# Feynman–Vernon influence functional: an exciton and one phonon mode

The influence functional $F[q,q']$ is the factor by which a bath multiplies each pair of system paths in the reduced density matrix. This page derives it for a harmonic bath and compares it with the direct solution of a two-level exciton coupled to one mode. The same formulas then give the coherence of a model quantum dot coupled to a continuum of longitudinal acoustic (LA) phonons.

## Premises and conventions

The bath is a set of harmonic modes, coupled linearly to a dimensionless Hermitian system operator $q$:

$$H=H_S(t)+\sum_j\hbar\omega_j a_j^\dagger a_j-qX+\lambda q^2,\qquad X=\sum_j\hbar g_j\,(a_j+a_j^\dagger).$$

The couplings $g_j$ are real. The spectral density $J$ and the coefficient $\lambda$ of the counterterm are both energies:

$$J(\omega)=\pi\hbar\sum_j g_j^2\,\delta(\omega-\omega_j),\qquad \lambda=\sum_j\frac{\hbar g_j^2}{\omega_j}=\frac1\pi\int_0^\infty\frac{J(\omega)}{\omega}\,d\omega .$$

At time zero the state is a product $\rho(0)\otimes\rho_B$, where $\rho_B$ is the thermal state of the uncoupled bath at temperature $T$.

Slice the time evolution and insert eigenstates of $q$ at every slice. The ket then follows a path $q(s)$ and the bra a path $q'(s)$. Along a given path $q$ is a number, so the bath evolves with a unitary operator $U[q]$ generated by $H-H_S$. Tracing out the bath gives

$$\rho_{q_fq_f'}(t)=\sum_{q,q'}\mathcal A[q]\,\mathcal A^*[q']\,F[q,q']\,\rho_{q_iq_i'}(0),\qquad F[q,q']=\mathrm{Tr}_B\!\left(U[q]\,\rho_B\,U^\dagger[q']\right).\tag{1}$$

Here $\mathcal A$ is the amplitude of a path under $H_S$ alone. The sum runs over all paths ending at $q_f$ and $q_f'$, including their starting values $q_i$ and $q_i'$.

## The general statement

Under these premises, for any coupling strength,

$$F[q,q']=\exp\left\{-\frac1\hbar\int_0^t\!ds\int_0^s\!du\,[q(s)-q'(s)]\,[L(s-u)q(u)-L^*(s-u)q'(u)]\right\}\exp\left\{-\frac{i\lambda}{\hbar}\int_0^t\!ds\,[q(s)^2-q'(s)^2]\right\},\tag{2}$$

$$L(t)=\frac1\pi\int_0^\infty d\omega\,J(\omega)\left[\coth\frac{\hbar\omega}{2k_BT}\cos\omega t-i\sin\omega t\right].\tag{3}$$

We abbreviate $\xi=q-q'$ and $\eta=q+q'$. The second bracket in the double integral of (2) is then $\xi\,\mathrm{Re}L+i\eta\,\mathrm{Im}L$.

### Derivation

Take one mode of frequency $\omega$ and coupling $g$. Define the displacement $D(\alpha)=e^{\alpha a^\dagger-\alpha^*a}$, the free rotation $R(x)=e^{-ixa^\dagger a}$ and $C=\coth(\hbar\omega/2k_BT)$. We use three standard oscillator identities:

$$D(\alpha)D(\beta)=e^{i\,\mathrm{Im}(\alpha\beta^*)}D(\alpha+\beta),\qquad D(\alpha)R(x)=R(x)D(\alpha e^{ix}),\qquad \mathrm{Tr}[\rho_BD(\alpha)]=e^{-C|\alpha|^2/2}.\tag{4}$$

In the interaction picture $[X(s),X(u)]=-2i\hbar^2g^2\sin\omega(s-u)$. This commutator is a number, so the Magnus expansion stops at its second term. Apart from the counterterm phase, $U[q]=e^{i\theta}R(\omega t)D(\alpha)$, with

$$\alpha=ig\int_0^t ds\,q(s)e^{i\omega s},\qquad \theta=g^2\int_0^t ds\int_0^s du\,q(s)q(u)\sin\omega(s-u).$$

Let primes mark the same quantities on the path $q'$. Equations (1) and (4) give

$$\ln F=-\tfrac12C|\alpha-\alpha'|^2+i\left[\theta-\theta'+\mathrm{Im}(\alpha\alpha'^*)\right].$$

Folding the square $0<s,u<t$ onto the triangle $u<s$ gives

$$|\alpha-\alpha'|^2=2g^2\int_0^t ds\int_0^s du\,\xi(s)\xi(u)\cos\omega(s-u),$$

$$\mathrm{Im}(\alpha\alpha'^*)=g^2\int_0^t ds\int_0^s du\,[q(s)q'(u)-q'(s)q(u)]\sin\omega(s-u).$$

The four products of paths in the phase add up to $\xi(s)\eta(u)$. With the counterterm phase restored, this is (2) with $L(t)=\hbar g^2(C\cos\omega t-i\sin\omega t)$. The modes are independent and $\rho_B$ is a product over them, so their exponents add, which gives (3).

### Noise and dissipation

The modulus of $F$ is set by $\mathrm{Re}L$. It equals the average of $\exp[(i/\hbar)\int\xi\zeta\,ds]$ over a classical Gaussian force $\zeta$ with zero mean and $\langle\zeta(s)\zeta(u)\rangle=\hbar\,\mathrm{Re}L(s-u)$. Hence $\mathrm{Re}L$ is the **noise kernel**.

The imaginary part is independent of temperature. Along a path each mode has the mean amplitude $\langle a\rangle=\alpha e^{-i\omega t}$, so the mean bath force is

$$\langle X(t)\rangle=-2\int_0^t du\,\mathrm{Im}L(t-u)\,q(u).\tag{5}$$

Define $\gamma(t)=(2/\pi)\int_0^\infty d\omega\,J(\omega)\cos(\omega t)/\omega$, so that $\dot\gamma=2\,\mathrm{Im}L$ and $\gamma(0)=2\lambda$. Integrating (5) by parts and adding the counterterm force $-2\lambda q$ gives

$$\langle X(t)\rangle-2\lambda q(t)=-\gamma(t)q(0)-\int_0^t du\,\gamma(t-u)\,\dot q(u).$$

The last term is friction with memory. Hence $\mathrm{Im}L$ is the **dissipation kernel**.

## The smallest model

We need two levels so that the paths can differ, one mode to act as the bath, and two time intervals so that one part of a path can act on a later part.

Let $q=0$ be the empty dot and $q=1$ the dot with one exciton, with $H_S=\varepsilon q$. The mode has frequency $\omega_0$. The evolution lasts for two intervals of length $\tau$, separated by an instantaneous pulse $P$, a unitary operator on the two levels. A path is now a pair $(q_1,q_2)$, and there are 16 pairs of paths. Equation (1) becomes

$$\rho_{q_2q_2'}(2\tau)=\sum_{q_1,q_1'}P_{q_2q_1}P^*_{q_2'q_1'}\,e^{-i\varepsilon\tau(\xi_1+\xi_2)/\hbar}\,F\,\rho_{q_1q_1'}(0).$$

### Direct solution

Put $d=g/\omega_0$, $x=\omega_0\tau$ and $S=d^2$, the Huang–Rhys factor. At fixed $q$ the counterterm completes a square, and the mode Hamiltonian is

$$H_q=\hbar\omega_0(a^\dagger-qd)(a-qd)=D(qd)\,\hbar\omega_0a^\dagger a\,D(-qd).$$

This diagonalises the model. Both values of $q$ have the same ladder of phonon levels, so $\varepsilon$ is the zero-phonon transition energy. By (4), the propagator over one interval is

$$U_q=D(qd)R(x)D(-qd)=e^{-iq^2S\sin x}R(x)D(qb),\qquad b=d\,(e^{ix}-1).$$

With $B=|b|^2=2S(1-\cos x)$, two intervals give

$$U_{q_2}U_{q_1}=e^{i[Bq_1q_2-S(q_1^2+q_2^2)]\sin x}\,R(2x)\,D\big(b\,(q_1+q_2e^{ix})\big).$$

In the trace $F=\mathrm{Tr}[U_{q_2}U_{q_1}\rho_B(U_{q_2'}U_{q_1'})^\dagger]$ the rotations cancel. Merging the two displacements adds the phase $B(q_2q_1'-q_1q_2')\sin x$, and the thermal average gives

$$\ln F=-\tfrac12CB\left(\xi_1^2+\xi_2^2+2\xi_1\xi_2\cos x\right)-iS(\xi_1\eta_1+\xi_2\eta_2)\sin x+iB\,\xi_2\eta_1\sin x.\tag{6}$$

### The same model from the influence functional

For paths that are constant on each interval, (2) needs one function of time:

$$\Gamma(t)=\frac1\hbar\int_0^t ds\int_0^s du\,L(s-u)+\frac{i\lambda t}{\hbar}=\frac1{\pi\hbar}\int_0^\infty d\omega\,\frac{J(\omega)}{\omega^2}\left[\coth\frac{\hbar\omega}{2k_BT}\,(1-\cos\omega t)+i\sin\omega t\right].\tag{7}$$

The triangle $0<u<s<2\tau$ splits into two small triangles and the square $0<u<\tau<s<2\tau$. Each small triangle, together with its counterterm, contributes $\Gamma(\tau)$. The square contributes the remainder, $K=\Gamma(2\tau)-2\Gamma(\tau)$, in which the counterterm cancels. For any $J$, therefore,

$$\ln F=-\sum_{k=1}^2\xi_k\left[\Gamma(\tau)q_k-\Gamma^*(\tau)q_k'\right]-\xi_2\left[Kq_1-K^*q_1'\right].\tag{8}$$

For one mode, $J=\pi\hbar g^2\delta(\omega-\omega_0)$, and

$$\Gamma(\tau)=\tfrac12CB+iS\sin x,\qquad K=B\,(C\cos x-i\sin x).$$

Inserting these in (8) reproduces (6) term by term, for all 16 pairs of paths. The terms in $\xi_1\xi_2$ and $\xi_2\eta_1$ come from $K$ and are the memory of the bath: the first through the noise kernel, the second through the dissipation kernel.

### Four protocols

In each protocol below, a single pair of paths contributes to the final off-diagonal element. A $\pi$ pulse exchanges the levels, and a $\pi/2$ pulse turns either level into an equal superposition.

| Protocol | Initial state | Pulse | $(q_1,q_2)$ | $(q_1',q_2')$ | $\ln F$ from (8) |
|---|---|---|---|---|---|
| Free | superposition | none | (1, 1) | (0, 0) | $-\Gamma(2\tau)$ |
| Echo | superposition | $\pi$ | (1, 0) | (0, 1) | $-2\,\mathrm{Re}\,\Gamma(\tau)+K$ |
| Empty first | $q=0$ | $\pi/2$ | (0, 1) | (0, 0) | $-\Gamma(\tau)$ |
| Occupied first | $q=1$ | $\pi/2$ | (1, 1) | (1, 0) | $-\Gamma(\tau)-2i\,\mathrm{Im}K$ |

The first two rows isolate the noise memory: $|F_{\rm echo}|/|F_{\rm free}|=e^{2\,\mathrm{Re}K}$.

The last two rows isolate the dissipation memory. Their moduli are equal and their phases differ by $-2\,\mathrm{Im}K$. An exciton present during the first interval sets the mode in motion, and the resulting force (5), integrated over the second interval and divided by $\hbar$, is this phase difference.

## Numbers for a model quantum dot

### Parameters

Take LA phonons with $\omega_k=vk$ in a uniform medium of mass density $\rho_m$ and volume $V$. Electron and hole share a Gaussian probability density proportional to $e^{-r^2/\ell^2}$. With $\Xi$ the difference of their deformation potentials, the coupling of the model is

$$\hbar g_k=\Xi\,k\sqrt{\frac{\hbar}{2\rho_mV\omega_k}}\;e^{-k^2\ell^2/4}.$$

Replacing the mode sum by $(V/2\pi^2)\int k^2dk$ gives the super-Ohmic spectral density

$$J(\omega)=\pi\hbar\kappa\,\omega^3e^{-\omega^2/\omega_c^2},\qquad \kappa=\frac{\Xi^2}{4\pi^2\rho_m\hbar v^5},\qquad \omega_c=\frac{\sqrt2\,v}{\ell}.\tag{9}$$

We assume $\Xi$ = 10 eV, $\rho_m$ = 5000 kg/m³, $v$ = 5000 m/s and $\ell$ = 4 nm, so all numbers below belong to this model. They give $\kappa$ = 0.0395 ps² and $\omega_c$ = 1.77 ps⁻¹. The total Huang–Rhys factor is $S=\sum_k g_k^2/\omega_k^2=\kappa\omega_c^2/2$ = 0.0617, and $\lambda=\sqrt\pi\,\hbar\kappa\omega_c^3/4$ = 0.0636 meV.

We choose the single mode to have the same $S$ and $\lambda$. This fixes $\omega_0=\lambda/\hbar S=\sqrt\pi\,\omega_c/2$, or $\hbar\omega_0$ = 1.03 meV. At $T$ = 4 K and $\tau$ = 1.5 ps we have $C$ = 1.106, $x$ = 2.35 and $B$ = 0.210.

### One mode

The columns marked "closed" come from (6), or equally from (8). The columns marked "matrix" come from exponentiating $H_0$ and $H_1$ in the lowest 10 number states and taking the trace in (1) numerically. Phases are in radians.

| Protocol | $\lvert F\rvert$, closed | $\lvert F\rvert$, matrix | $\arg F$, closed | $\arg F$, matrix |
|---|---|---|---|---|
| Free | 0.93330 | 0.93330 | 0.06165 | 0.06165 |
| Echo | 0.67348 | 0.67348 | -0.14939 | -0.14939 |
| Empty first | 0.89040 | 0.89040 | -0.04387 | -0.04387 |
| Occupied first | 0.89040 | 0.89040 | 0.25491 | 0.25491 |

The two calculations agree. Here $\cos x<0$, so $\mathrm{Re}K<0$ and the $\pi$ pulse lowers the coherence, by the factor 0.722. The dissipation kernel shifts the phase between the last two rows by 0.299 rad.

For one mode $\Gamma(t)$ is periodic. It vanishes at $t=2\pi/\omega_0$ = 4.01 ps, where the freely evolving coherence returns to its initial modulus.

### The phonon continuum

Equation (8) holds unchanged for the spectral density (9). The imaginary part of (7) is then a Gaussian integral,

$$\mathrm{Im}\,\Gamma(t)=\frac{\lambda t}{\hbar}\,e^{-\omega_c^2t^2/4},$$

and the real part is found by quadrature. At the same $T$ and $\tau$:

| Protocol | $\lvert F\rvert$ | $\arg F$ |
|---|---|---|
| Free | 0.91344 | -0.00026 |
| Echo | 0.76472 | -0.04971 |
| Empty first | 0.91421 | -0.02498 |
| Occupied first | 0.91421 | 0.07444 |

At $t=2\pi/\omega_0$, where the single mode restores $|F|=1$, free evolution in the continuum gives $|F|$ = 0.914.

The long-time limit is set by the weight $\kappa\omega\,e^{-\omega^2/\omega_c^2}\coth(\hbar\omega/2k_BT)$ in (7). Because $J\propto\omega^3$ at low frequency, this weight tends to the finite value $2\kappa k_BT/\hbar$ as $\omega\to0$, and it is integrable. By the Riemann–Lebesgue lemma the oscillating terms vanish as $t\to\infty$, leaving

$$\Gamma(\infty)=W=\kappa\int_0^\infty d\omega\,\omega\,e^{-\omega^2/\omega_c^2}\coth\frac{\hbar\omega}{2k_BT}.$$

For the model dot $W$ = 0.0899. As $\tau\to\infty$ we have $K\to-W$, so the phase difference between the last two protocols disappears. The free coherence settles at the fraction $e^{-W}$ = 0.914 of its initial modulus, and the echo at the smaller fraction $e^{-3W}$ = 0.764.

The coherence factor $|F|$ at time $2\tau$ is plotted against $\tau$ for free evolution and for the echo, at $T$ = 4 K and with the same $S$ = 0.0617 and $\lambda$ = 0.0636 meV for both baths. With one mode it returns to 1 whenever $\tau$ is a multiple of $\pi/\omega_0$ = 2.01 ps in free evolution, or of $2\pi/\omega_0$ = 4.01 ps in the echo. In the continuum these revivals are absent, and the two curves level off at $e^{-W}$ and $e^{-3W}$.

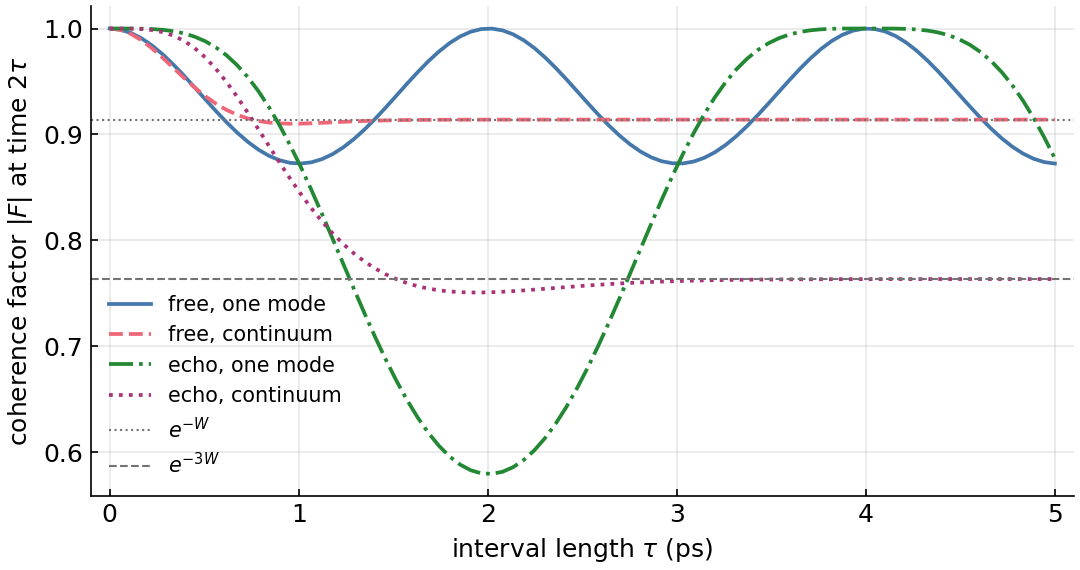

